Inertial defect of a model SO₂ molecule: a wrong attempt and its correction

Problem

Take ³²S¹⁶O₂ in a nondegenerate singlet electronic state, with twofold axis b and with axis c normal to the plane. The atomic masses are m_S = 31.972071 amu and m_O = 15.994915 amu, and the nuclear charge numbers are Z_S = 16 and Z_O = 8. The moments I_α (α = a, b, c) are those of the atomic masses at equilibrium; A = h/(8π²I_a), and likewise B and C. With bond length r, bond angle θ, M = m_S + 2m_O and μ = 2m_O m_S/M,

I_a = μr² cos²(θ/2), I_b = 2m_O r² sin²(θ/2), I_c = I_a + I_b,

r² = I_a/μ + I_b/(2m_O). (1)

Primes mark effective values that are free of vibrational averaging but contain the centrifugal and electronic terms. The inertial defect is Δ = I′_c − I′_a − I′_b. Work to first order in ε = m_e/m_p and in the distortion constant τ = τ_abab, taken in frequency units. Use primed values inside correction terms.

The assumed parameters are r = 1.43 Å, θ = 120°, τ = −0.05 MHz and the rotational g factors g_aa = −0.6, g_bb = −0.12, g_cc = −0.09. All numerical results belong to this model. Equation (4) below gives

A′ = 61801.927 MHz, B′ = 10300.175 MHz, C′ = 8829.157 MHz.

From these constants, τ and the g factors, find the centrifugal and electronic parts of Δ and recover r.

Wrong attempt

"Remove the relative centrifugal shifts

t_a = −(τ/2)/A, t_b = −(τ/2)/B, t_c = (3τ/4)/C

and the g-factor term. The electrons also have mass, so subtract Z_i m_e at each nucleus:

I_α = I′_α(1 + t_α + εg_αα) − m_e Q_α. (2)

Here Q_α = Σ_i Z_i ρ_iα², with ρ_iα the distance of nucleus i from axis α through the centre of mass:

Q_a = I_a(Z_O m_S/m_O + 2Z_S m_O/m_S)/M, Q_b = I_b Z_O/m_O, Q_c = Q_a + Q_b.

The moments become 8.17249, 49.04854 and 57.22103 amu Å². They pass the planarity check I_c = I_a + I_b. Equation (1) with the atomic masses gives r = 1.429804 Å."

This bond length is wrong, and so are the three moments.

Symptom

The attempt misses the assumed r, and a limiting case exposes the fault without knowledge of r. Make the molecule rigid (τ = 0) and pin Z_i electrons on each nucleus. Every site is neutral, so rotation produces no magnetic moment and g_αα = 0. Every site carries its atomic mass, so I′_α = I_α. No correction is due, yet (2) still subtracts m_e Q_α.

The planarity check cannot reveal this. The subtracted masses lie in the molecular plane, so Q_c − Q_a − Q_b = 0.

Faulty line

The last term of (2) is the fault. The g-factor term already converts the effective moments to those of atomic masses. Subtracting the electron mass after that gives the moments of the bare nuclei, which the attempt then interprets with atomic masses.

Mended derivation

Electronic part. Take each nuclear mass as m_i − Z_i m_e. The shift of the centre of mass enters at second order, so the bare nuclei have moments N_α = I_α − m_e Q_α.

Rotation at angular velocity ω about axis α adds −ωL_α to the electronic Hamiltonian, where L is the electronic orbital angular momentum. First-order perturbation theory in the electronic states |n⟩, of energies E_n, gives

⟨L_α⟩ = w_α ω, w_α = Σ_(n≠0) 2|⟨n|L_α|0⟩|²/(E_n − E_0).

The total angular momentum is (N_α + w_α)ω. Nuclei and electrons together have the magnetic moment (e/2)(Q_α − w_α/m_e)ω, with e the elementary charge. Equating this to g_αα eI_α ω/(2m_p) defines the g factor, so εI_α g_αα = m_e Q_α − w_α. The effective moment of the rigid molecule is therefore

N_α + w_α = I_α − m_e Q_α + w_α = I_α(1 − εg_αα). (3)

Thus m_e Q_α is already contained in the g-factor term.

Centrifugal part. With J in units of ħ, the distortion term of H/h is (1/4) Σ τ_αβγδ J_α J_β J_γ J_δ. A triatomic molecule stays planar as it deforms, so τ_acac = τ_bcbc = 0. With the twofold symmetry this leaves terms in J_α²J_β² and the term (τ/4)(J_a J_b + J_b J_a)². The commutators [J_a, J_b] = −iJ_c (cyclic) give

(J_a J_b + J_b J_a)² = 2(J_a²J_b² + J_b²J_a²) − 2J_a² − 2J_b² + 3J_c².

Define A′, B′, C′ as the coefficients of J_a², J_b², J_c² once all quartic terms have the form J_α²J_β². The centrifugal shifts are then −τ/2, −τ/2 and +3τ/4. Together with (3),

A′ = A(1 + εg_aa) − τ/2,
B′ = B(1 + εg_bb) − τ/2,
C′ = C(1 + εg_cc) + 3τ/4. (4)

The correct form of (2) is therefore

I_α = I′_α(1 + t_α + εg_αα). (5)

Inserting (5) into I_c − I_a − I_b = 0 gives Δ = Δ_cent + Δ_elec, with

Δ_cent = −(τ/4)(3I_c/C + 2I_a/A + 2I_b/B) = 3.66 × 10⁻⁴ amu Å²,

Δ_elec = −ε(I_c g_cc − I_a g_aa − I_b g_bb) = −0.00307 amu Å².

Their sum, −0.00271 amu Å², agrees with Δ computed directly from A′, B′ and C′. Equations (5) and (1) give r = 1.430000 Å, the assumed value.

Size of the error

All entries are in amu Å².

Axis | Effective I′_α | Correct I_α | Error −m_e Q_α
a | 8.17740 | 8.17473 | -0.00224
b | 49.06509 | 49.06200 | -0.01346
c | 57.23978 | 57.23673 | -0.01571

The errors cancel in Δ, but they add in the bond length. From (1),

δr = −m_e[Q_a/μ + Q_b/(2m_O)]/(2r) = −1.96 × 10⁻⁴ Å.

The true electronic correction to r is

ε[I_a g_aa/μ + I_b g_bb/(2m_O)]/(2r) = −9.35 × 10⁻⁵ Å,

so the error is 2.1 times the correction being sought. The uncorrected moments I′_a and I′_b give r = 1.430092 Å, which is closer to the assumed value than the result of the wrong attempt.

The recovered bond length minus the assumed one is plotted against g_bb, with A′, B′ and C′ recomputed from (4) and with r, θ, τ, g_aa and g_cc held at their assumed values. The correct form (5) returns the assumed r throughout, while the wrong form (2) falls short by 1.96 × 10⁻⁴ Å whatever the value of g_bb. The uncorrected moments give too long a bond, with an error that grows linearly as g_bb becomes more negative and is 9.2 × 10⁻⁵ Å at the assumed g_bb = −0.12.

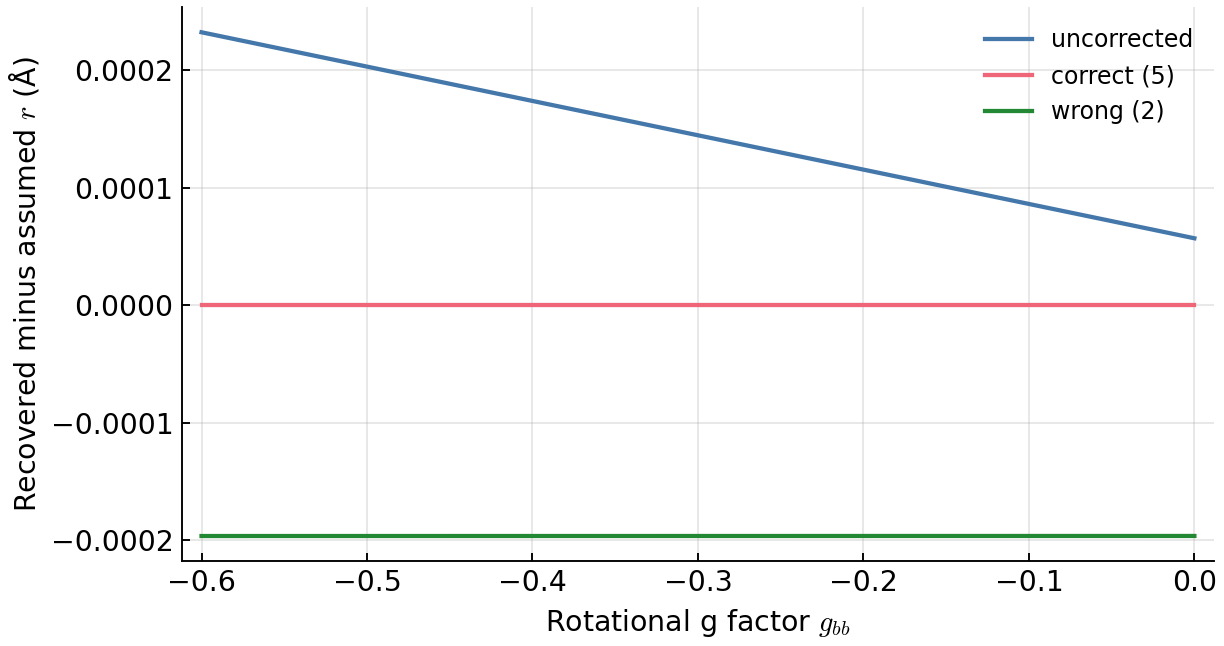

